# Buckling and charge transfer of a surface dimer

## Two orbitals and one coordinate

**Student:** I don't see why a dimer on clean Ge(100) should tilt. The two atoms are identical, so I would expect equal heights and equal charges.

**Lecturer:** Symmetry requires a tilt and its mirror image to have the same energy. It leaves open whether the level geometry between them is a minimum or a maximum. We can decide that in a model with two orbitals, two electrons and one coordinate.

Call the atoms A and B. Each carries one dangling-bond orbital and contributes one electron, and the two orbitals are orthonormal. The coordinate $x$ is the height of A minus the height of B. We treat it as classical and keep the electrons in their ground state at each $x$. The hopping element between the orbitals is $-t$, with $t>0$ and independent of $x$. The site energies are $-Lx$ on A and $+Lx$ on B, with $L>0$. In the basis (A, B),

$$
H(x)=\begin{pmatrix}-Lx & -t\\ -t & +Lx\end{pmatrix}. \tag{1}
$$

Everything else, including the dimer's σ bond and the back bonds, enters through an elastic energy $Kx^2/2$ with $K>0$. The dimer exchanges no electrons with the substrate or with other dimers, and for now the two electrons do not repel each other.

**Student:** But you have put the asymmetry in by hand. Your two site energies are different.

**Lecturer:** They are equal at $x=0$, and reversing $x$ while exchanging A and B leaves the model unchanged, so neither atom is favoured. What I did assume is a sign: $L>0$ says that the orbital of the raised atom drops in energy. That premise decides which atom receives the charge. It has no bearing on whether the dimer tilts, because the levels depend on $L^2$. The secular equation is $\varepsilon^2-t^2-L^2x^2=0$, so

$$
\varepsilon_\pm=\pm W,\qquad W(x)=\sqrt{t^2+L^2x^2}. \tag{2}
$$

Define $q=Lx/W$, so that $t/W=\sqrt{1-q^2}$. Substitution into (1) confirms the normalised eigenvectors

$$
\psi_-=\sqrt{\tfrac{1+q}{2}}\,|A\rangle+\sqrt{\tfrac{1-q}{2}}\,|B\rangle,\qquad
\psi_+=\sqrt{\tfrac{1-q}{2}}\,|A\rangle-\sqrt{\tfrac{1+q}{2}}\,|B\rangle. \tag{3}
$$

Both electrons occupy $\psi_-$, with opposite spins. The populations are therefore $n_A=1+q$ and $n_B=1-q$, and for $x>0$ the quantity $q$ is the number of electrons moved from the lower atom to the upper one.

## The threshold

**Student:** That gives the charge if somebody holds the dimer tilted. Why should it tilt unaided? The Jahn–Teller theorem needs a degenerate state, and your levels are split by $2t$ at $x=0$.

**Lecturer:** The splitting is the reason there is a threshold. With $t=0$ the electronic energy would be $-2L|x|$, which beats any quadratic elastic cost at small $x$. With $t>0$ the electronic gain starts quadratically and has to compete with the spring. The total energy and its slope are

$$
E(x)=\tfrac12Kx^2-2\sqrt{t^2+L^2x^2},\qquad
\frac{dE}{dx}=x\left(K-\frac{2L^2}{W}\right), \tag{4}
$$

where the factor 2 counts the electrons. The bracket rises steadily with $|x|$, from $K-2L^2/t$ at the origin towards $K$. Introduce the dimensionless coupling

$$
g=\frac{2L^2}{Kt}.
$$

If $g\le1$, the bracket is positive at every $x\neq0$, and the level dimer is the global minimum. If $g>1$, the bracket starts negative and crosses zero once on each side, so the origin is a maximum between two equivalent minima. The dimer thus buckles if and only if

$$
2L^2>Kt. \tag{5}
$$

At the minima $\pm x_0$ the bracket vanishes, which fixes $W_0=2L^2/K=gt$. From (2) and the definition of $q$,

$$
x_0=\frac{t}{L}\sqrt{g^2-1},\qquad
q_0=\sqrt{1-\frac1{g^2}}=\sqrt{1-\left(\frac{Kt}{2L^2}\right)^2}. \tag{6}
$$

The gap between the filled and the empty level has widened from $2t$ to $2W_0=4L^2/K$. In the minimum at $-x_0$ the atoms exchange roles, and the extra charge again sits on the upper one.

**Student:** So as soon as the threshold is passed, an electron jumps across and I have a cation and an anion?

**Lecturer:** No. Equation (6) starts continuously from zero, as $q_0\approx\sqrt{2(g-1)}$ to leading order in $g-1$, and it stays below one at any finite $g$. Hopping keeps part of the pair on the lower atom. Define the bond order $p$ between the dangling bonds as twice the product of the two coefficients in $\psi_-$. Then $p=\sqrt{1-q^2}$, so

$$
p^2+q^2=1.
$$

Charge transfer is paid for with bond order, and at the minimum $p=1/g$.

**Student:** Then you weaken a bond and strain a spring as well. What pays for both?

**Lecturer:** The site energies. Their contribution is $-Lx(n_A-n_B)=-2Lxq$, and the hopping contribution is $-2tp$. Measured from the level dimer, the three changes at $x_0$ are

$$
\begin{aligned}
\Delta E_{\rm site}&=-2t\,(g-1/g),\\
\Delta E_{\rm hop}&=+2t\,(1-1/g),\\
\Delta E_{\rm elastic}&=+t\,(g-1/g).
\end{aligned}
$$

Their sum is $-E_b$, with the buckling energy

$$
E_b=E(0)-E(x_0)=t\,\frac{(g-1)^2}{g}. \tag{7}
$$

This is also the barrier along $x$ between the two tilts. The curvature is $d^2E/dx^2=K-2L^2t^2/W^3$, which at either minimum equals $Kq_0^2$. The wells therefore become both shallow and soft as $g$ falls towards one.

## Numbers

**Student:** Let me see how large these things are.

**Lecturer:** Take the assumed parameters $t$ = 0.4 eV, $L$ = 1.0 eV/Å and $K$ = 3 eV/Å². What follows from them belongs to this model of a Ge(100) dimer and is no measured property of germanium.

The critical stiffness is $2L^2/t$ = 5 eV/Å². Our spring is softer than that, with $g$ = 1.67, so the dimer buckles. The height difference is $x_0$ = 0.533 Å and the charge moved is $q_0$ = 0.800 electron. That leaves 1.80 electrons on the upper atom and 0.200 on the lower one. The gap grows from 0.800 eV to 1.33 eV.

The site energies release 853 meV. Of this, 320 meV goes into weakening the bond and 427 meV into the spring, which leaves $E_b$ = 107 meV. With the same $t$ and $L$ and three further assumed stiffnesses we get:

| $K$ (eV/Å²) | $g$ | $x_0$ (Å) | $q_0$ | gap (eV) | $E_b$ (meV) |
|---|---|---|---|---|---|
| 6 | 0.833 | 0 | 0 | 0.800 | 0 |
| 4 | 1.25 | 0.300 | 0.600 | 1 | 20 |
| 3 | 1.67 | 0.533 | 0.800 | 1.33 | 107 |
| 2 | 2.50 | 0.917 | 0.917 | 2 | 360 |

The first row has $g<1$, so that dimer stays level.

The charge moved, $q_0$, stays at zero up to $g=1$, then rises continuously but with a vertical tangent and bends over towards one electron without reaching it. The bond order $p$, plotted with it against $g$, stays at one until that threshold and then falls as $1/g$; both curves depend on $t$, $L$ and $K$ only through $g$. The vertical line marks our dimer at $g$ = 1.67, where $q_0$ = 0.800 and $p$ = 0.600.

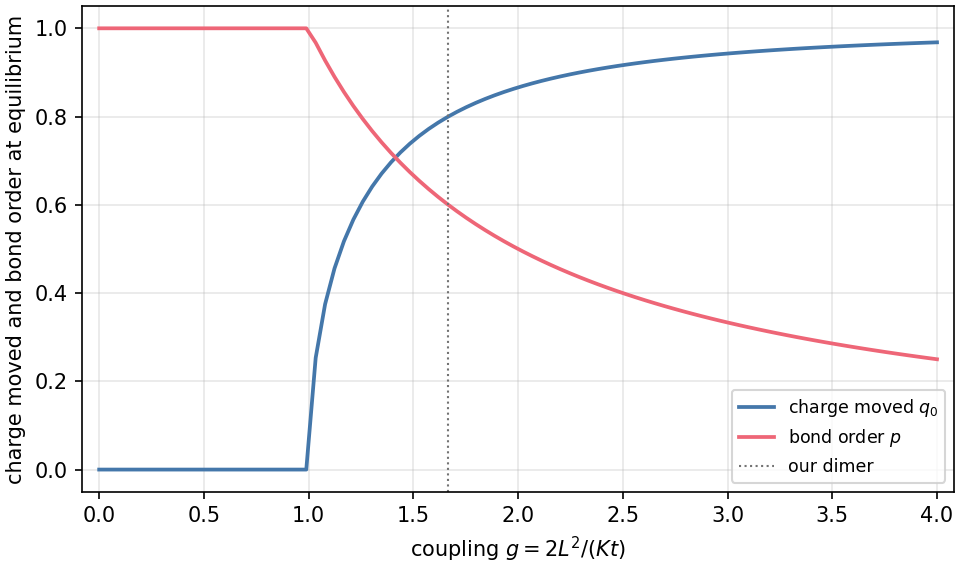

## The Lewis pair

**Student:** You have made a dipole. To call it a Lewis acid–base pair you need one site that accepts an electron pair and another that donates one.

**Lecturer:** Look at (3) at $x=x_0$. The filled orbital has weight $(1+q_0)/2$ on the upper atom, and the empty orbital has the same weight on the lower atom. To see what that does to an incoming molecule, hold the dimer at $x_0$ and add a third orbital, orthogonal to the other two. Couple it to one atom with a weak hopping element $v$, and work to second order in $v$.

First let it be a lone pair, a filled level at $-\Delta$ with $\Delta>W_0$. Four electrons now fill the lower two of three levels. The coupling leaves the trace of the Hamiltonian unchanged, so the sum of those two levels falls by as much as the top level rises. The top level is $\psi_+$, and it rises by $v^2w/(W_0+\Delta)$, where $w$ is its weight on the contacted atom. With two electrons per level, the energy changes by

$$
\delta E=-\frac{v^2\,(1\pm q_0)}{W_0+\Delta}, \tag{8}
$$

with the plus sign for contact at the lower atom and the minus sign for contact at the upper atom.

Now let the third orbital be an empty level at $+\Delta$. The two electrons remain in the lowest level, $\psi_-$, which falls by $v^2w/(W_0+\Delta)$, with $w$ now the weight of $\psi_-$ on the contacted atom. We get (8) again, but the plus sign belongs to the upper atom.

A donor thus binds more strongly to the lower atom, which is the Lewis acid, and an acceptor binds more strongly to the upper atom, which is the Lewis base. In both cases the ratio of the two binding energies is

$$
\frac{1+q_0}{1-q_0}=\left(g+\sqrt{g^2-1}\right)^2. \tag{9}
$$

For assumed values $\Delta$ = 2 eV and $v$ = 0.2 eV, our dimer with $g$ = 1.67 binds the probe by 27 meV at the favoured atom and by 3 meV at the other, a ratio of 9. For a level dimer $q=0$ and the ratio is one. The distinction between acid and base is created by the buckling.

## The general statement

**Student:** All of this came from a two-by-two matrix. How much survives with more orbitals?

**Lecturer:** Take an electronic Hamiltonian $H_0+xV$ with any finite number of orbitals and electrons, interacting or not, and add the same elastic energy. Suppose that the ground state $|0\rangle$ of $H_0$ is nondegenerate, and that a mirror operation leaves $H_0$ unchanged and reverses $V$. Then $\langle0|V|0\rangle=0$, and perturbation theory gives, to second order in $x$,

$$
E(x)-E(0)=\tfrac12\,(K-K_e)\,x^2,\qquad
K_e=2\sum_{n\neq0}\frac{|\langle n|V|0\rangle|^2}{E_n-E_0}. \tag{10}
$$

The sum runs over the excited many-electron states of $H_0$. The symmetric geometry is unstable when $K_e>K$, which is the pseudo-Jahn–Teller criterion.

In our dimer $V=L(\hat n_B-\hat n_A)$, where the hats mark the number operators. At $x=0$ its one-electron element between $\psi_-$ and $\psi_+$ has magnitude $L$. Since $V$ moves one electron at a time and does not act on spin, it reaches a single excited state: the singlet with one electron promoted. That state lies $2t$ above the ground state, and its matrix element has magnitude $\sqrt2\,L$. Hence $K_e=2\cdot2L^2/(2t)=2L^2/t$, and we recover (5).

A second general relation comes from the Hellmann–Feynman theorem. At a stationary point with a nondegenerate ground state, $Kx+\langle V\rangle=0$. For our form of $V$, with $q$ defined as half the population difference between A and B, this reads

$$
Kx_0=2Lq_0. \tag{11}
$$

So a buckled equilibrium carries a charge imbalance proportional to its tilt, whatever $H_0$ contains.

**Student:** Then what did the small model add?

**Lecturer:** The energy at finite $x$. Criterion (10) concerns the neighbourhood of the origin. It is sufficient for buckling, but it neither locates the minima nor excludes a distant minimum when $K_e<K$. Equation (4) settles both questions for our dimer. The model also supplies the response $q=Lx/W$, and combining that with (11) returns the square root in (6).

**Student:** One more objection. You pile two electrons onto one atom and charge them nothing for it.

**Lecturer:** Then add an energy $U\ge0$ for double occupation of either orbital and use (10). There are three singlet states: the covalent one, $C$, with one electron on each atom, and the ionic combinations $D_\pm=(|AA\rangle\pm|BB\rangle)/\sqrt2$. At $x=0$, $C$ has energy 0, both $D_\pm$ have energy $U$, and hopping connects $C$ to $D_+$ with the element $-2t$.

With $R=\sqrt{U^2+16t^2}$, the ground state has energy $(U-R)/2$ and weight $(1-U/R)/2$ on $D_+$. The operator $V$ annihilates $C$ and turns $D_+$ into $-2LD_-$, and $D_-$ lies $(R+U)/2$ above the ground state. Therefore

$$
K_e=\frac{8L^2\,(R-U)}{R\,(R+U)}=\frac{128\,L^2t^2}{R\,(R+U)^2}. \tag{12}
$$

At $U=0$ we have $R=4t$, and this is $2L^2/t$ again. It decreases steadily as $U$ grows, so repulsion does work against the instability. For an assumed $U$ = 0.2 eV, $K_e$ falls from 5 to 3.87 eV/Å². That still exceeds our $K$ = 3 eV/Å², so the dimer still buckles and, by (11), still transfers charge to its upper atom. The level geometry becomes a local minimum once $U$ exceeds 0.389 eV, the value at which (12) equals $K$.

**Student:** So (10) and (11) hold with the repulsion included, while the closed forms need $U=0$.

**Lecturer:** Yes. For two independent electrons, constant hopping, linear site energies and a harmonic spring, the dimer buckles when $2L^2>Kt$. It then moves $\sqrt{1-[Kt/(2L^2)]^2}$ electrons to the upper atom, which becomes the Lewis base, and leaves the lower atom as the Lewis acid.